# Lateral relaxation and the short-hop assumption

Charge stored in a continuous nitride spreads along the string, and the state of the neighbouring cells sets how far and how fast. With cell pitch $P$, gate length $L<P$ and lateral diffusivity $D$, linear diffusion gives:

| Pattern | Final density / initial density | Slowest rate |
|---|---|---|
| all cells programmed | $L/P$ | $4\pi^2D/P^2$ |
| programmed and empty cells alternate | $L/(2P)$ | $\pi^2D/P^2$ |

This page examines one assumption behind the table: **a charge moves in hops that are short compared with the pitch**. Dropping it leaves the final densities as they are and lowers both rates, by different fractions.

## Premises and conventions

- The string repeats without end, and $x$ runs along it. The density $n(x,t)$ is the trapped charge per unit length, in units of its initial value under a programmed gate.
- At $t=0$, $n=1$ under programmed gates and $n=0$ elsewhere.
- Traps are uniform along the nitride and far from full. No charge leaves the nitride.
- The electric field along the string is set to zero, so the motion is linear in $n$.
- A rate $\lambda$ means decay as $e^{-\lambda t}$.

The initial pattern has period $\Lambda$, with $\Lambda=P$ for the all-programmed string and $\Lambda=2P$ for the alternating one. With $x=0$ at the centre of a programmed gate, the pattern is even, and its Fourier series is

$$n(x,0)=r+\sum_{m\ge1}\frac{2\sin(\pi m r)}{\pi m}\cos\frac{2\pi m x}{\Lambda},\qquad r=\frac{L}{\Lambda}.$$

The constant term $r$ is the mean density. It equals $L/P$ or $L/(2P)$.

## Where the assumption enters

Let a trapped charge be emitted at rate $\Gamma$, travel freely, and be trapped again at a distance $s$ with probability density $K(s)$. The time in flight is set to zero. Then

$$\frac{\partial n}{\partial t}=\Gamma\left[\int_{-\infty}^{\infty}K(s)\,n(x-s,t)\,ds-n(x,t)\right].$$

The first term counts arrivals and the second counts departures.

The form of $K$ follows from the free flight. Suppose a free carrier diffuses with diffusivity $D_f$ and is captured at rate $c$, with no flux through the nitride surfaces. Its density along the string, $f(s,\tau)$, at time $\tau$ after emission obeys

$$\frac{\partial f}{\partial\tau}=D_f\frac{\partial^2f}{\partial s^2}-cf,\qquad f(s,0)=\delta(s).$$

Integrate over $\tau$ from zero to infinity and use $K=c\int f\,d\tau$:

$$K-\ell^2K''=\delta(s),\qquad \ell=\sqrt{D_f/c},\qquad K(s)=\frac{e^{-|s|/\ell}}{2\ell}.$$

The length $\ell$ is the hop length. The mean square hop is $2\ell^2$.

Now insert a single mode, $n\propto\cos kx$. Because $K$ is even, the integral returns the same cosine multiplied by

$$\hat K(k)=\int_{-\infty}^{\infty}K(s)\cos(ks)\,ds=\frac{1}{1+\ell^2k^2}.$$

The decay rate of the mode is therefore

$$\lambda(k)=\Gamma\left[1-\hat K(k)\right]=\frac{\Gamma\ell^2k^2}{1+\ell^2k^2}.$$

Linear diffusion has $\lambda=Dk^2$. It follows from this expression when the denominator is replaced by 1, with

$$D=\Gamma\ell^2.$$

That replacement is the short-hop assumption. It requires $\ell^2k^2\ll1$ for the modes that matter, and the smallest nonzero wave number is $k_1=2\pi/\Lambda$. The neighbour pattern thus decides how demanding the assumption is.

## The first correction

Keep $D$ fixed and expand for $\ell k<1$:

$$\lambda(k)=Dk^2\left(1-\ell^2k^2+\dots\right).$$

Since $\lambda(k)=\Gamma[1-1/(1+\ell^2k^2)]$ rises with $k$, the slowest decaying mode is still the one at $k_1$. Its Fourier coefficient contains $\sin(\pi r)$, which is nonzero for $0<r<1$, so the mode is present in both patterns. Define

$$\varepsilon=\frac{\pi^2\ell^2}{P^2}.$$

The slowest rates are then

$$\lambda_{\rm all}=\frac{4\pi^2D}{P^2}\,\frac{1}{1+4\varepsilon}\approx\frac{4\pi^2D}{P^2}(1-4\varepsilon),$$

$$\lambda_{\rm alt}=\frac{\pi^2D}{P^2}\,\frac{1}{1+\varepsilon}\approx\frac{\pi^2D}{P^2}(1-\varepsilon).$$

To first order, the all-programmed string receives four times the relative correction of the alternating string, because its wave number is twice as large. The ratio of the two rates drops below 4:

$$\frac{\lambda_{\rm all}}{\lambda_{\rm alt}}=4\,\frac{1+\varepsilon}{1+4\varepsilon}\approx4(1-3\varepsilon).$$

**The final densities stay.** At $k=0$ the rate is zero, so the mean density is conserved. Every other mode decays, and the string approaches $L/P$ or $L/(2P)$ as before.

**The sign does not depend on the exponential form of $K$.** For any even $K$ with finite second and fourth moments $M_2$ and $M_4$, expanding the cosine gives

$$\lambda(k)=Dk^2\left(1-\frac{M_4}{12M_2}k^2+\dots\right),\qquad D=\frac{\Gamma M_2}{2}.$$

Both moments are positive, so the first correction lowers the rate. For the exponential kernel $M_2=2\ell^2$ and $M_4=24\ell^4$, which restores $\ell^2k^2$.

**Do not evolve the sharp-edged pattern with the truncated rate.** The expression $Dk^2(1-\ell^2k^2)$ turns negative for $\ell k>1$, so such modes would grow. The initial pattern contains modes of this kind. For the density at a given time, use the closed form of $\lambda(k)$.

## From rates to the charge under a gate

Average the Fourier series over a programmed gate, from $-L/2$ to $L/2$. Each cosine contributes a further factor $\sin(\pi mr)/(\pi mr)$, so the mean density there is

$$g(t)=r+\frac{2}{r}\sum_{m\ge1}\frac{\sin^2(\pi mr)}{(\pi m)^2}\,e^{-\lambda(2\pi m/\Lambda)\,t}.$$

No weight in this sum is negative, and the weight at $m=1$ is positive. Finite hops lower every nonzero rate at fixed $D$. Hence for every $t>0$ they leave more charge under the programmed gate than linear diffusion does.

## Size of the correction in our setting

Take a pitch of 45 nm and a storage time of 10 years at 55 °C, which is 328.15 K. A year is counted as 365.25 days. The remaining inputs are assumed parameters of a model string:

- gate length $L=$ 25 nm (assumed);
- hop length $\ell=$ 3 nm (assumed);
- emission rate $\Gamma=\nu_0e^{-E/k_BT}$, with $\nu_0=$ 10¹² s$^{-1}$ and $E=$ 1.25 eV (both assumed).

These give $\Gamma=$ 6.34 × 10⁻⁸ s$^{-1}$, or on average 20.0 emissions per charge during the storage time. The diffusivity is $D=\Gamma\ell^2=$ 5.71 × 10⁻²¹ cm$^2$/s, and $\varepsilon=$ 0.0439.

| Quantity | All programmed | Alternating |
|---|---|---|
| slowest time constant $1/\lambda$, linear diffusion (years) | 2.85 | 11.4 |
| slowest time constant $1/\lambda$, finite hops (years) | 3.35 | 11.9 |
| reduction of the rate, first order (%) | 17.5 | 4.39 |
| reduction of the rate, closed form (%) | 14.9 | 4.20 |
| final density | 0.556 | 0.278 |
| $g$ after storage, linear diffusion | 0.5661 | 0.4610 |
| $g$ after storage, finite hops | 0.5734 | 0.4714 |

The ratio of the slowest rates is 3.55 instead of 4.

The two patterns respond in opposite order, depending on what is compared. The relative change of the *rate* is larger in the all-programmed string. The change of the *density* is larger in the alternating string: 0.0104 against 0.0073. By the end of storage, linear diffusion leaves the all-programmed gate 0.0106 above its final density, while the alternating one is still 0.1832 above. A changed rate therefore has less remaining charge to act on in the first case.

The remainder itself is more sensitive than the rate. In the all-programmed string, finite hops multiply the excess over the final density by 1.69. The reason is that a rate error enters the exponent multiplied by time: the slowest mode is larger than in linear diffusion by the factor

$$\exp\left[\left(\frac{4\pi^2D}{P^2}-\lambda_{\rm all}\right)t\right].$$

## Consequences for data analysis

**Transferring a fitted diffusivity.** Suppose $D$ is extracted from the slowest rate of an all-programmed string by the linear formula. The fit returns $D/(1+4\varepsilon)$. Used for the alternating string, again with the linear formula, it predicts the rate $\lambda_{\rm all}/4$. The model's rate is larger than this prediction by the factor

$$\frac{\lambda_{\rm alt}}{\lambda_{\rm all}/4}=\frac{1+4\varepsilon}{1+\varepsilon},$$

which is 1.13 for the parameters above. The fitted value has absorbed a correction that belongs to one wavelength and has carried it to another.

**Choosing when to keep the correction.** Let $\eta$ be the largest acceptable fractional error of the slowest rate, measured against the linear value. The closed form gives

$$\ell\le\frac{P}{2\pi}\sqrt{\frac{\eta}{1-\eta}}\quad\text{(all programmed)},$$

and twice this length for the alternating string. With $\eta=$ 5 %, the limits are 1.64 nm and 3.29 nm. The assumed hop length lies between them. In this model string, linear diffusion therefore meets the chosen tolerance for the alternating pattern and misses it for the all-programmed one.

The plot below shows the closed-form reduction of the slowest rate, relative to linear diffusion, against the hop length at a fixed pitch of 45 nm. The all-programmed curve crosses the tolerance at half the hop length of the alternating one. At the assumed $\ell=$ 3 nm, the two curves lie on opposite sides of the tolerance.

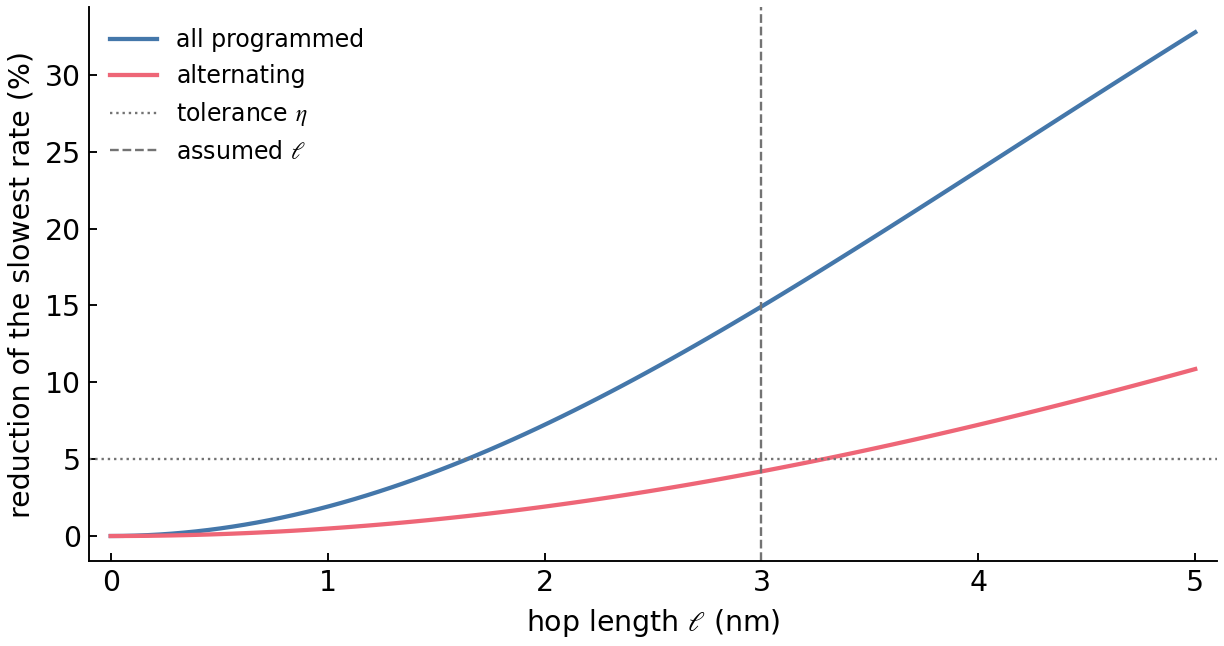

**Separating the roles of the inputs.** At fixed $\ell$, the fractional correction to a rate depends on $\ell/P$ and on the pattern. Temperature, trap depth and storage time do not enter it. They enter through $\Gamma t$, which determines how much of the rate correction appears in the stored charge at the time of reading.